\section*{Question: which energy goes into the off-diagonal elements of the $1/c^2$ Hamiltonian?}

For an isolated level without orbital degeneracy, eliminating the small component of the Dirac equation gives me the shift $\langle\chi_0|V-E_0|\chi_0\rangle/c^2$. Here $\chi_0=\boldsymbol\sigma\cdot\mathbf p\,\varphi_0/2m$, and $\varphi_0$ and $E_0$ are the non-relativistic state and its energy.

I want to treat the $\sigma$ and $\pi$ states of $\mathrm H_2^+$ that dissociate to $n=2$, at a distance so large that their spacings are comparable with the spin-orbit coupling. For that I need a matrix between states with different energies $E_i$ and $E_j$. What replaces $E_0$ in it? If I take the energy of the ket, the matrix need not be Hermitian, and taking the mean looks like an arbitrary repair. Can either choice be derived, do they give the same levels, and what becomes of them for a degenerate level?

\section*{Answer}

The energy of the ket gives the Bloch form of the effective Hamiltonian, and the mean gives the Hermitian form. They represent the Dirac operator on one and the same space of solutions in two different bases, and their eigenvalues agree through order $1/c^2$. Both follow from a single first-order equation once the basis is fixed.

\subsection*{1. Premises and the non-relativistic limit}

Take one electron of mass $m$ with a real, static potential energy $V(\mathbf r)$ that is independent of spin and of $c$. There is no magnetic field. Measure the energy $\varepsilon$ from $mc^2$, let $\boldsymbol\sigma$ be the Pauli matrices and $\mathbf p=-i\hbar\nabla$, and put $\lambda=1/c^2$. In the standard representation write the large component as $\varphi$ and the small component as $\chi/c$. After the lower row is divided by $c$, the Dirac equation reads
\begin{equation}\label{dirac}
\begin{aligned}
V\varphi+\boldsymbol\sigma\cdot\mathbf p\,\chi&=\varepsilon\varphi,\\
\boldsymbol\sigma\cdot\mathbf p\,\varphi-2m\chi+\lambda V\chi&=\lambda\varepsilon\chi .
\end{aligned}
\end{equation}
For the pair $\Psi=(\varphi,\chi)$ this is $D\Psi=\varepsilon S\Psi$, with
\begin{equation}\label{DS}
D=\begin{pmatrix}V&\boldsymbol\sigma\cdot\mathbf p\\ \boldsymbol\sigma\cdot\mathbf p&-2m+\lambda V\end{pmatrix},
\qquad
S=\begin{pmatrix}1&0\\0&\lambda\end{pmatrix}.
\end{equation}
The scalar product of two Dirac spinors becomes
\begin{equation}\label{metric}
\langle\Psi|S|\Psi'\rangle=\langle\varphi|\varphi'\rangle+\lambda\langle\chi|\chi'\rangle .
\end{equation}
The parameter $\lambda$ thus enters both the operator and the metric.

At $\lambda=0$ the lower row of \eqref{dirac} fixes $\chi$ in terms of $\varphi$. Inserting it in the upper row and using $(\boldsymbol\sigma\cdot\mathbf p)^2=p^2$ gives the Schrödinger equation for two-component spinors:
\begin{equation}\label{nr}
\chi_{0i}=\frac{\boldsymbol\sigma\cdot\mathbf p}{2m}\,\varphi_{0i},
\qquad
H_0\varphi_{0i}=E_i\varphi_{0i},
\qquad
H_0=\frac{p^2}{2m}+V .
\end{equation}

The derivation rests on three further premises.
\begin{enumerate}
\item The model space $\mathcal M$ is spanned by $M$ orthonormal bound eigenspinors $\varphi_{01},\dots,\varphi_{0M}$ of $H_0$. Their energies may be equal or different, but a gap $\Delta>0$ separates them from the spectrum of $H_0$ on the orthogonal complement of $\mathcal M$. In particular, $\mathcal M$ contains all degenerate partners of each of its states.
\item There are $M$ bound Dirac states whose large components span $\mathcal M$ in the limit $\lambda\to0$. The space of these states has a basis that can be expanded to first order in $\lambda$. The remainders in the matrix elements are $O(\lambda^2)$, with bounds that persist when the spacings inside $\mathcal M$ tend to zero.
\item The matrix elements below are finite, and integrations by parts leave no surface terms. Then $\boldsymbol\sigma\cdot\mathbf p$, $H_0$ and $D$ are Hermitian on the functions that occur.
\end{enumerate}
The second premise concerns a basis of the whole space. It does not require the individual eigenstates to have expansions that are uniform in the spacings.

Three Hermitian $M\times M$ matrices will appear:
\begin{equation}\label{UN}
\mathcal E_{ij}=E_i\delta_{ij},\qquad
U_{ij}=\langle\chi_{0i}|V|\chi_{0j}\rangle,\qquad
N_{ij}=\langle\chi_{0i}|\chi_{0j}\rangle
=\frac{\langle\varphi_{0i}|p^2|\varphi_{0j}\rangle}{4m^2}.
\end{equation}
The last equality follows from \eqref{nr}. It shows that $N$ is the kinetic-energy matrix divided by $2m$, so orthogonality of the $\varphi_{0i}$ does not imply orthogonality of the $\chi_{0i}$.

\subsection*{2. Definition of the effective Hamiltonian}

Let $\psi_a$ be the $M$ Dirac eigenstates, with $D\psi_a=\varepsilon_aS\psi_a$. Any basis of their span has the form $\Psi_j=\sum_a\psi_aX_{aj}$ with an invertible matrix $X$. Applying $D$ and expressing the $\psi_a$ through the $\Psi_k$ again gives
\begin{equation}\label{defh}
D\Psi_j=\sum_k S\Psi_k\,h_{kj},
\qquad
h=X^{-1}\,\mathrm{diag}(\varepsilon_1,\dots,\varepsilon_M)\,X .
\end{equation}
This defines the effective Hamiltonian $h$, with the convention that its second index labels the function acted on. Its eigenvalues are the Dirac energies $\varepsilon_a$. If $v$ is a right eigenvector of $h$, then $\sum_jv_j\Psi_j$ solves the Dirac equation. A change of basis $\Psi_j\to\sum_k\Psi_kT_{kj}$ replaces $h$ by $T^{-1}hT$.

Now take the product of \eqref{defh} with $\Psi_i$:
\begin{equation}\label{gram}
\langle\Psi_i|D|\Psi_j\rangle=(Gh)_{ij},
\qquad
G_{ij}=\langle\Psi_i|S|\Psi_j\rangle .
\end{equation}
The left side is a Hermitian matrix, so $Gh=h^\dagger G$. Hence $h$ is Hermitian if the basis is orthonormal in the metric \eqref{metric}, which includes the small components.

\subsection*{3. The first-order equation}

Choose the basis so that it reduces to the functions \eqref{nr} at $\lambda=0$, and expand:
\begin{equation}\label{expand}
\varphi_j=\varphi_{0j}+\lambda\varphi_{1j}+\dots,\qquad
\chi_j=\chi_{0j}+\lambda\chi_{1j}+\dots,\qquad
h=\mathcal E+\lambda h^{(1)}+\dots
\end{equation}
The two rows of \eqref{defh} are
\begin{equation}\label{rows}
\begin{aligned}
V\varphi_j+\boldsymbol\sigma\cdot\mathbf p\,\chi_j&=\sum_k\varphi_kh_{kj},\\
\boldsymbol\sigma\cdot\mathbf p\,\varphi_j-2m\chi_j+\lambda V\chi_j&=\lambda\sum_k\chi_kh_{kj}.
\end{aligned}
\end{equation}
At order $\lambda^0$ they are satisfied because of \eqref{nr}. At order $\lambda$ they give
\begin{equation}\label{first}
\begin{aligned}
(V-E_j)\varphi_{1j}+\boldsymbol\sigma\cdot\mathbf p\,\chi_{1j}&=\sum_k\varphi_{0k}h^{(1)}_{kj},\\
\boldsymbol\sigma\cdot\mathbf p\,\varphi_{1j}-2m\chi_{1j}+(V-E_j)\chi_{0j}&=0 .
\end{aligned}
\end{equation}
The lower row contains no $h^{(1)}$, because the right side of the lower row of \eqref{rows} already carries a factor $\lambda$. It can be solved for the small component without inverting any operator:
\begin{equation}\label{chi1}
\chi_{1j}=\frac{1}{2m}\Bigl[\boldsymbol\sigma\cdot\mathbf p\,\varphi_{1j}+(V-E_j)\chi_{0j}\Bigr].
\end{equation}
Inserting this in the upper row leaves a two-component equation,
\begin{equation}\label{two}
(H_0-E_j)\varphi_{1j}+\frac{\boldsymbol\sigma\cdot\mathbf p}{2m}(V-E_j)\chi_{0j}
=\sum_k\varphi_{0k}h^{(1)}_{kj}.
\end{equation}

Split \eqref{two} into its parts outside and inside $\mathcal M$. The projector $Q=1-\sum_k|\varphi_{0k}\rangle\langle\varphi_{0k}|$ commutes with $H_0$ and annihilates the right side, so
\begin{equation}\label{outside}
Q\varphi_{1j}=-(H_0-E_j)^{-1}\,Q\,\frac{\boldsymbol\sigma\cdot\mathbf p}{2m}(V-E_j)\chi_{0j}.
\end{equation}
The inverse is taken on the complement of $\mathcal M$, where its norm is at most $1/\Delta$ by the first premise. No spacing inside the model space appears as a denominator.

For the part inside $\mathcal M$, take the product of \eqref{two} with $\varphi_{0i}$. In the first term $H_0$ acts to the left and gives $E_i$. In the second term $\boldsymbol\sigma\cdot\mathbf p/2m$ acts to the left and turns $\varphi_{0i}$ into $\chi_{0i}$. With $C_{ij}=\langle\varphi_{0i}|\varphi_{1j}\rangle$ the result is
\begin{equation}\label{master}
h^{(1)}_{ij}=U_{ij}-E_jN_{ij}+(E_i-E_j)\,C_{ij}.
\end{equation}

The Dirac equation does not determine $C$. Indeed, the change of basis $T=1+\lambda Y$ preserves the zeroth order and replaces $C$ by $C+Y$, for any matrix $Y$. Fixing $C$ is therefore a choice of normalisation. Its effect on the overlaps follows from \eqref{metric} and \eqref{expand}:
\begin{equation}\label{G1}
G=1+\lambda\,(C+C^\dagger+N)+O(\lambda^2).
\end{equation}

\subsection*{4. The Bloch form}

Impose intermediate normalisation on the large components, $\langle\varphi_{0i}|\varphi_j\rangle=\delta_{ij}$. This says that the projection of $\varphi_j$ on $\mathcal M$ is $\varphi_{0j}$, and it means $C=0$. Equation \eqref{master} then gives, through order $1/c^2$,
\begin{equation}\label{bloch}
\boxed{\,h^{\mathrm B}_{ij}=E_i\delta_{ij}+\frac{1}{c^2}\langle\chi_{0i}|V-E_j|\chi_{0j}\rangle\,}
\end{equation}
Its departure from Hermiticity is
\begin{equation}\label{nonherm}
h^{\mathrm B}_{ij}-\bigl(h^{\mathrm B}_{ji}\bigr)^*=\lambda\,(E_i-E_j)\,N_{ij}.
\end{equation}
By \eqref{G1} this basis has $G=1+\lambda N$ to first order, so it is not orthonormal. Inserting this $G$ in $Gh=h^\dagger G$ gives $h-h^\dagger=\lambda(\mathcal EN-N\mathcal E)$ to first order, which is \eqref{nonherm}. The non-Hermitian part is thus accounted for by the overlap of the small components.

\subsection*{5. The Hermitian form}

Now demand $G=1$ through first order. By \eqref{G1} this fixes the Hermitian part of $C$:
\begin{equation}\label{CA}
C=-\tfrac12N+A,\qquad A^\dagger=-A .
\end{equation}
The anti-Hermitian matrix $A$ describes a unitary rotation of the orthonormal basis. Fix it by requiring that the large components stay as close as possible to the non-relativistic functions. To leading order their total squared distance is
\begin{equation}\label{distance}
\sum_j\|\varphi_j-\varphi_{0j}\|^2
=\lambda^2\Bigl[\tfrac14\,\mathrm{tr}\,N^2+\mathrm{tr}\,A^\dagger A+\sum_j\|Q\varphi_{1j}\|^2\Bigr].
\end{equation}
The cross terms in $\mathrm{tr}\,C^\dagger C$ have cancelled because $\mathrm{tr}(NA)+\mathrm{tr}(A^\dagger N)=0$. The last sum is independent of $A$ by \eqref{outside}, so the minimum lies at $A=0$.

With $C=-N/2$, equation \eqref{master} becomes
\begin{equation}\label{W}
h^{(1)}_{ij}=U_{ij}-E_jN_{ij}-\tfrac12(E_i-E_j)N_{ij}
=U_{ij}-\tfrac12(E_i+E_j)N_{ij}\equiv W_{ij}.
\end{equation}
Through order $1/c^2$ the effective Hamiltonian is $\mathcal E+\lambda W$, that is,
\begin{equation}\label{herm}
\boxed{\,h^{\mathrm H}_{ij}=E_i\delta_{ij}+\frac{1}{c^2}\Bigl\langle\chi_{0i}\Big|V-\frac{E_i+E_j}{2}\Big|\chi_{0j}\Bigr\rangle\,}
\end{equation}
It is Hermitian because $U$ and $N$ are Hermitian and the mean energy is real and symmetric in $i$ and $j$. The mean is therefore the consequence of orthonormalising the Dirac spinors with the least change of their large components.

The third choice, the energy of the bra, also follows from \eqref{master}. Taking $C=-N$ gives $U_{ij}-E_iN_{ij}$, which is the adjoint of the Bloch correction. In all three forms, a constant added to $V$ is also added to every $E_i$ and cancels in the $1/c^2$ term.

\subsection*{6. Both forms give the same levels}

The two bases are related by $T=1-\lambda N/2$. Expanding the similarity transformation gives
\begin{equation}\label{similar}
T^{-1}h^{\mathrm B}T=h^{\mathrm B}+\tfrac12\lambda\,(N\mathcal E-\mathcal EN)+O(\lambda^2)
=h^{\mathrm H}+O(\lambda^2).
\end{equation}
The second equality holds because the commutator term has the elements $\lambda(E_j-E_i)N_{ij}/2$, which turn $-E_j$ into $-(E_i+E_j)/2$. The remainder consists of products of $\mathcal E$, $U$ and $N$, and contains no inverse spacing. By the Bauer--Fike theorem, each eigenvalue of a perturbed Hermitian matrix lies within the norm of the perturbation of an unperturbed eigenvalue. Each eigenvalue of $h^{\mathrm B}$ thus lies within $O(\lambda^2)$ of one of $h^{\mathrm H}$, however close the $E_i$ are.

To compare with the Dirac energies, start from the basis with $C=-N/2$ and complete its orthonormalisation with $T=G^{-1/2}=1+O(\lambda^2)$. This gives a Hermitian matrix whose eigenvalues are the $\varepsilon_a$ and which differs from $h^{\mathrm H}$ by $O(\lambda^2)$. By Weyl's inequality, the ordered eigenvalues of two Hermitian matrices differ by at most the norm of their difference. Under the premises of Section 1, the eigenvalues of $h^{\mathrm H}$ are therefore the Dirac energies up to $O(c^{-4})$.

The role of the off-diagonal elements can be read from a block of two states, whose eigenvalues are
\begin{equation}\label{twolevel}
\varepsilon_\pm=\frac{h^{\mathrm H}_{11}+h^{\mathrm H}_{22}}{2}\pm\sqrt{\frac{\delta^2}{4}+\lambda^2|W_{12}|^2},
\qquad
\delta=\bigl|h^{\mathrm H}_{11}-h^{\mathrm H}_{22}\bigr| .
\end{equation}
If $\delta$ stays finite as $\lambda\to0$, the coupling moves the levels by $\pm\lambda^2|W_{12}|^2/\delta$ to leading order. The first-order shifts are then the diagonal elements, which is the formula in the question. If $\delta$ is itself of order $\lambda$, both terms under the root are of the same order, and the coupling contributes at order $1/c^2$. This is the quasi-degenerate case, in which the matrix has to be diagonalised as a whole.

\subsection*{7. A degenerate level}

Let all $E_i$ equal $E_0$. The term $(E_i-E_j)C_{ij}$ in \eqref{master} then vanishes for every $C$, so all normalisations give the same Hermitian matrix, $h=E_0+\lambda W$. Since the zeroth order is a multiple of the unit matrix, the eigenvectors are those of $W$, and
\begin{equation}\label{degenerate}
\boxed{\,\varepsilon_a=E_0+\frac{w_a}{c^2}+O(c^{-4}),\qquad
\det\bigl[\langle\chi_{0i}|V-E_0|\chi_{0j}\rangle-w_a\delta_{ij}\bigr]=0\,}
\end{equation}
The first-order shifts are the eigenvalues of $\langle\chi_{0i}|V-E_0|\chi_{0j}\rangle/c^2$. 

\subsection*{8. Separating the spin-orbit coupling}

The product rule $\sigma_k\sigma_l=\delta_{kl}+i\sum_n\epsilon_{kln}\sigma_n$ and the commutator $[\mathbf p,V]=-i\hbar\nabla V$ give
\begin{equation}\label{identity}
\boldsymbol\sigma\cdot\mathbf p\,V\,\boldsymbol\sigma\cdot\mathbf p
=\mathbf p\cdot V\mathbf p+\hbar\,\boldsymbol\sigma\cdot(\nabla V\times\mathbf p).
\end{equation}
Write $\bar E=(E_i+E_j)/2$, insert \eqref{nr} in \eqref{W}, and integrate the first term by parts:
\begin{equation}\label{split}
W_{ij}=\frac{\hbar^2}{4m^2}\int(V-\bar E)\,\nabla\varphi_{0i}^\dagger\cdot\nabla\varphi_{0j}\,d^3r
+\frac{\hbar}{4m^2}\langle\varphi_{0i}|\boldsymbol\sigma\cdot(\nabla V\times\mathbf p)|\varphi_{0j}\rangle .
\end{equation}
The first term is spin-free and the second is the spin-orbit coupling. The choice between $E_j$ and the mean affects the spin-free term and leaves the spin-orbit term unchanged.

The double commutator $\sum_k[p_k,[p_k,V]]=-\hbar^2\nabla^2V$ can be rearranged as
\begin{equation}\label{double}
\mathbf p\cdot(V-\bar E)\mathbf p
=\tfrac12p^2(V-E_j)+\tfrac12(V-E_i)p^2+\tfrac12\hbar^2\nabla^2V .
\end{equation}
The mean energy has supplied one $E_j$ next to the ket and one $E_i$ next to the bra. On each side the Schrödinger equation now replaces $V-E$ by $-p^2/2m$, so
\begin{equation}\label{pauli}
W_{ij}=-\frac{\langle p^2\varphi_{0i}|p^2\varphi_{0j}\rangle}{8m^3}
+\Bigl\langle\varphi_{0i}\Big|\frac{\hbar^2\nabla^2V}{8m^2}
+\frac{\hbar\,\boldsymbol\sigma\cdot(\nabla V\times\mathbf p)}{4m^2}\Big|\varphi_{0j}\Bigr\rangle .
\end{equation}
Thus $\lambda W$ is the matrix of the mass-velocity, Darwin and spin-orbit terms between eigenstates of $H_0$, including its elements between states of different energy.

\subsection*{9. The $n=2$ states of $\mathrm H_2^+$ at large $R$}

Use atomic units, $\hbar=m=e^2/4\pi\epsilon_0=1$, in which $c=1/\alpha=137.036$ with $\alpha$ the fine-structure constant. The model has two clamped point protons, one at the origin and one at $R\hat{\mathbf z}$. Their constant repulsion is left out of the energies. Near the first proton the multipole expansion gives
\begin{equation}\label{potential}
V=-\frac1r-\frac{1}{|\mathbf r-R\hat{\mathbf z}|}
=-\frac1r-\frac1R-\frac{z}{R^2}+O(R^{-3}).
\end{equation}

Let $\mathcal M$ consist of the sixteen spinors that arise from the $n=2$ shell: four orbitals, two spin directions and two protons. As $R\to\infty$ the gap tends to the distance from the $n=3$ shell, $\Delta=1/8-1/18$, so the first premise holds.

I take $R$ and $c$ large with $R/c$ fixed, so that $R^{-2}$ and $\lambda$ are of the same order, and keep the energies through that order. Then the $E_i$ are needed through $R^{-2}$, and $W$ is needed in the limit $R\to\infty$. Integrals between functions on different protons fall off exponentially with $R$ and do not contribute at this order. The blocks of even and odd parity are therefore equal, and each is the matrix calculated on one proton.

Axial symmetry conserves $\Omega=m_l+m_s$, and time reversal makes the levels with $\Omega$ and $-\Omega$ equal. It remains to treat three states with $\Omega=1/2$ and one with $\Omega=3/2$.

\paragraph{Non-relativistic states.}
Denote the atomic orbitals by $s$, $p_0$ and $p_{\pm1}$. They have the energy $-1/8$, spherical harmonics with Condon--Shortley phases, and the radial functions
\begin{equation}\label{radial}
f_0=\frac{(2-r)\,e^{-r/2}}{2\sqrt2},\qquad f_1=\frac{r\,e^{-r/2}}{2\sqrt6}.
\end{equation}
Within the shell, $z$ connects $s$ with $p_0$:
\begin{equation}\label{dipole}
\langle s|z|p_0\rangle=\frac{1}{\sqrt3}\int_0^\infty f_0f_1\,r^3dr=-3 .
\end{equation}
Its other elements vanish by parity or by conservation of $m_l$. Diagonalising $-z/R^2$ gives two $\sigma$ orbitals ($m_l=0$) and a pair of $\pi$ orbitals ($m_l=\pm1$):
\begin{equation}\label{stark}
\begin{aligned}
\sigma_1&=(s-p_0)/\sqrt2, & E_{\sigma_1}&=E_\pi-d,\\
\pi_{\pm1}&=p_{\pm1}, & E_\pi&=-\tfrac18-1/R,\\
\sigma_2&=(s+p_0)/\sqrt2, & E_{\sigma_2}&=E_\pi+d,
\end{aligned}
\qquad d=\frac{3}{R^2}.
\end{equation}

\paragraph{The relativistic matrix.}
The constant $-1/R$ cancels in $V-\bar E$, which tends to $-1/r+1/8$. The spin-free term of \eqref{split} is then rotationally invariant, and hence diagonal in $l$ and $m_l$. After the angular integration its value is
\begin{equation}\label{scalar}
b_l=\frac14\int_0^\infty\Bigl(\frac18-\frac1r\Bigr)q_l\,r^2dr,
\qquad q_l=f_l'^{\,2}+\frac{l(l+1)}{r^2}f_l^2 .
\end{equation}
From \eqref{radial}, $q_0=(4-2r+r^2/4)e^{-r}/8$ and $q_1=(3-r+r^2/4)e^{-r}/24$. With $\int_0^\infty r^ke^{-r}dr=k!$ one finds
\begin{equation}\label{integrals}
\int_0^\infty q_0r^2dr=\int_0^\infty q_1r^2dr=\frac14,\qquad
\int_0^\infty q_0r\,dr=\frac{3}{16},\qquad
\int_0^\infty q_1r\,dr=\frac{5}{48}.
\end{equation}
Therefore $b_0=-5/128$ and $b_1=-7/384$. The first pair of integrals also shows that $N$ is $1/16$ times the unit matrix in this shell. It has no off-diagonal elements in the basis \eqref{stark}, so the Bloch and Hermitian forms coincide here at the order kept.

Since $\nabla V=\mathbf r/r^3$ in the limit, the spin-orbit term of \eqref{split} is $\mathbf l\cdot\mathbf s/2r^3$, with $\mathbf l=\mathbf r\times\mathbf p$ and $\mathbf s=\boldsymbol\sigma/2$. It vanishes on the $s$ orbital. On the $p$ orbitals it equals $\xi\,\mathbf l\cdot\mathbf s$, where
\begin{equation}\label{xi}
\xi=\frac12\int_0^\infty\frac{f_1^2}{r}\,dr=\frac1{48},
\qquad
\mathbf l\cdot\mathbf s=l_zs_z+\tfrac12(l_+s_-+l_-s_+).
\end{equation}
The operator $\mathbf l\cdot\mathbf s$ has the diagonal elements $0$ for $p_0{\uparrow}$, $-1/2$ for $p_1{\downarrow}$ and $+1/2$ for $p_1{\uparrow}$. Its element between $p_0{\uparrow}$ and $p_1{\downarrow}$ is $1/\sqrt2$.

For $\Omega=1/2$, order the basis as $\sigma_1{\uparrow},\ \pi_1{\downarrow},\ \sigma_2{\uparrow}$. Each $\sigma$ state has the diagonal element $(b_0+b_1)/2$, and the $\pi$ state has $b_1-\xi/2$. The two $\sigma$ states are coupled by $(b_0-b_1)/2$. The $\pi$ state is coupled to $\sigma_1$ by $-\xi/2$ and to $\sigma_2$ by $+\xi/2$. Inserting the values gives
\begin{equation}\label{Wmatrix}
W=\frac{1}{384}\begin{pmatrix}-11&-4&-4\\-4&-11&4\\-4&4&-11\end{pmatrix}.
\end{equation}
The effective Hamiltonian \eqref{herm} is then
\begin{equation}\label{hmatrix}
h^{\mathrm H}=E_*+\begin{pmatrix}-d&-g&-g\\-g&0&g\\-g&g&d\end{pmatrix},
\qquad
g=\frac{1}{96c^2},\qquad
E_*=E_\pi-\frac{11}{384c^2}.
\end{equation}
The single state $\pi_1{\uparrow}$ with $\Omega=3/2$ has $W=b_1+\xi/2=-1/128$, so it lies at $E_*+2g$.

\paragraph{Levels and mixing.}
With $x=\varepsilon-E_*$, the secular equation of \eqref{hmatrix} is
\begin{equation}\label{cubic}
x^3-(d^2+3g^2)\,x-2g^3=0 .
\end{equation}
Put $x=2\rho\cos u$ with $\rho^2=g^2+d^2/3$. The identity $4\cos^3u-3\cos u=\cos3u$ turns the cubic into $\cos3u=g^3/\rho^3$. In ascending order its roots are
\begin{equation}\label{roots}
x_k=2\rho\cos\frac{\theta+2\pi k}{3},\qquad
\theta=\arccos\frac{g^3}{\rho^3},\qquad k=1,2,3 .
\end{equation}
For a simple root, the weight of $\pi_1{\downarrow}$ in the normalised eigenvector is the residue of the middle diagonal element of $(\varepsilon-h^{\mathrm H})^{-1}$. By Cramer's rule this is the corresponding cofactor divided by the derivative of the cubic:
\begin{equation}\label{weight}
P_k=\frac{x_k^2-d^2-g^2}{3x_k^2-d^2-3g^2}.
\end{equation}

At $d=0$ the level is degenerate and \eqref{degenerate} applies. The cubic factorises as $(x+g)^2(x-2g)$, which gives the shifts $-5/(128c^2)$ twice and $-1/(128c^2)$ once. These are the $1/c^2$ terms of the Dirac--Coulomb energies for $n=2$ and unit nuclear charge:
\begin{equation}\label{coulomb}
\begin{aligned}
\varepsilon_{j=1/2}&=\frac1\lambda\Biggl[\sqrt{\frac{1+\sqrt{1-\lambda}}{2}}-1\Biggr]=-\frac18-\frac{5\lambda}{128}+O(\lambda^2),\\
\varepsilon_{j=3/2}&=\frac1\lambda\Bigl[\sqrt{1-\lambda/4}-1\Bigr]=-\frac18-\frac{\lambda}{128}+O(\lambda^2).
\end{aligned}
\end{equation}
In the opposite limit $g/d\to0$, the ratios $x_k/d$ tend to $-1$, $0$ and $1$, and the eigenvectors tend to the $\sigma$ and $\pi$ states of \eqref{stark}.

\paragraph{Numerical illustration.}
Take $R=1500$ bohr, which is 79.4 nm, and convert energies with one hartree equal to 27.2114 eV. The non-relativistic spacing is $d=36.28\ \mu\mathrm{eV}$ and the coupling is $g=15.09\ \mu\mathrm{eV}$, so $d/g=2.40$. The common diagonal shift is $E_*-E_\pi=-41.51\ \mu\mathrm{eV}$. Equations \eqref{roots} and \eqref{weight} give the following levels of the model, measured from $E_*$.

\begin{center}
\begin{tabular}{lcccc}
\hline
Main component & $|\Omega|$ & Diagonal element ($\mu$eV) & Eigenvalue ($\mu$eV) & $\pi$ weight\\
\hline
$\sigma_1$ & $1/2$ & $-36.28$ & $-42.89$ & $0.084$\\
$\pi$ & $1/2$ & $0$ & $-3.46$ & $0.780$\\
$\pi$ & $3/2$ & $30.19$ & $30.19$ & $1$\\
$\sigma_2$ & $1/2$ & $36.28$ & $46.35$ & $0.136$\\
\hline
\end{tabular}
\end{center}

Each row stands for four states, with two signs of $\Omega$ and two parities, which accounts for all sixteen. The off-diagonal elements lower the $\sigma_1$ level by $6.61\ \mu\mathrm{eV}$ and raise the $\sigma_2$ level by $10.07\ \mu\mathrm{eV}$. They give the middle $\Omega=1/2$ level a $\sigma$ weight of 22.0 percent, and they widen its separation from the $\Omega=3/2$ level from $30.19\ \mu\mathrm{eV}$ to $33.65\ \mu\mathrm{eV}$.

The distance $R$ is varied in the figure at fixed $g=15.09\ \mu\mathrm{eV}$, and the four levels, measured from $E_*$, are drawn together with the diagonal elements $\pm d=\pm3/R^2$ of the two $\sigma$ states. At the smaller distances, where $d\gg g$, the three $\Omega=1/2$ levels lie close to $-d$, $0$ and $d$. As $R$ grows the off-diagonal elements take over: the lower two levels approach the atomic $j=1/2$ level at $-g$, while the highest joins the $\Omega=3/2$ level at $2g$ to form the $j=3/2$ level.

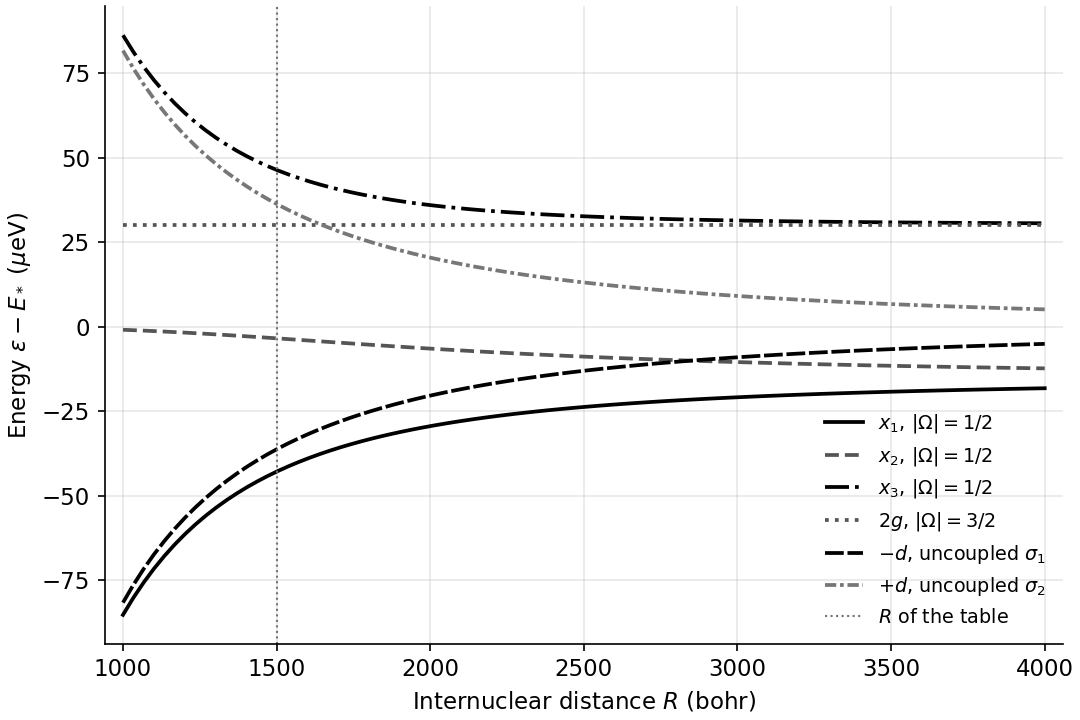

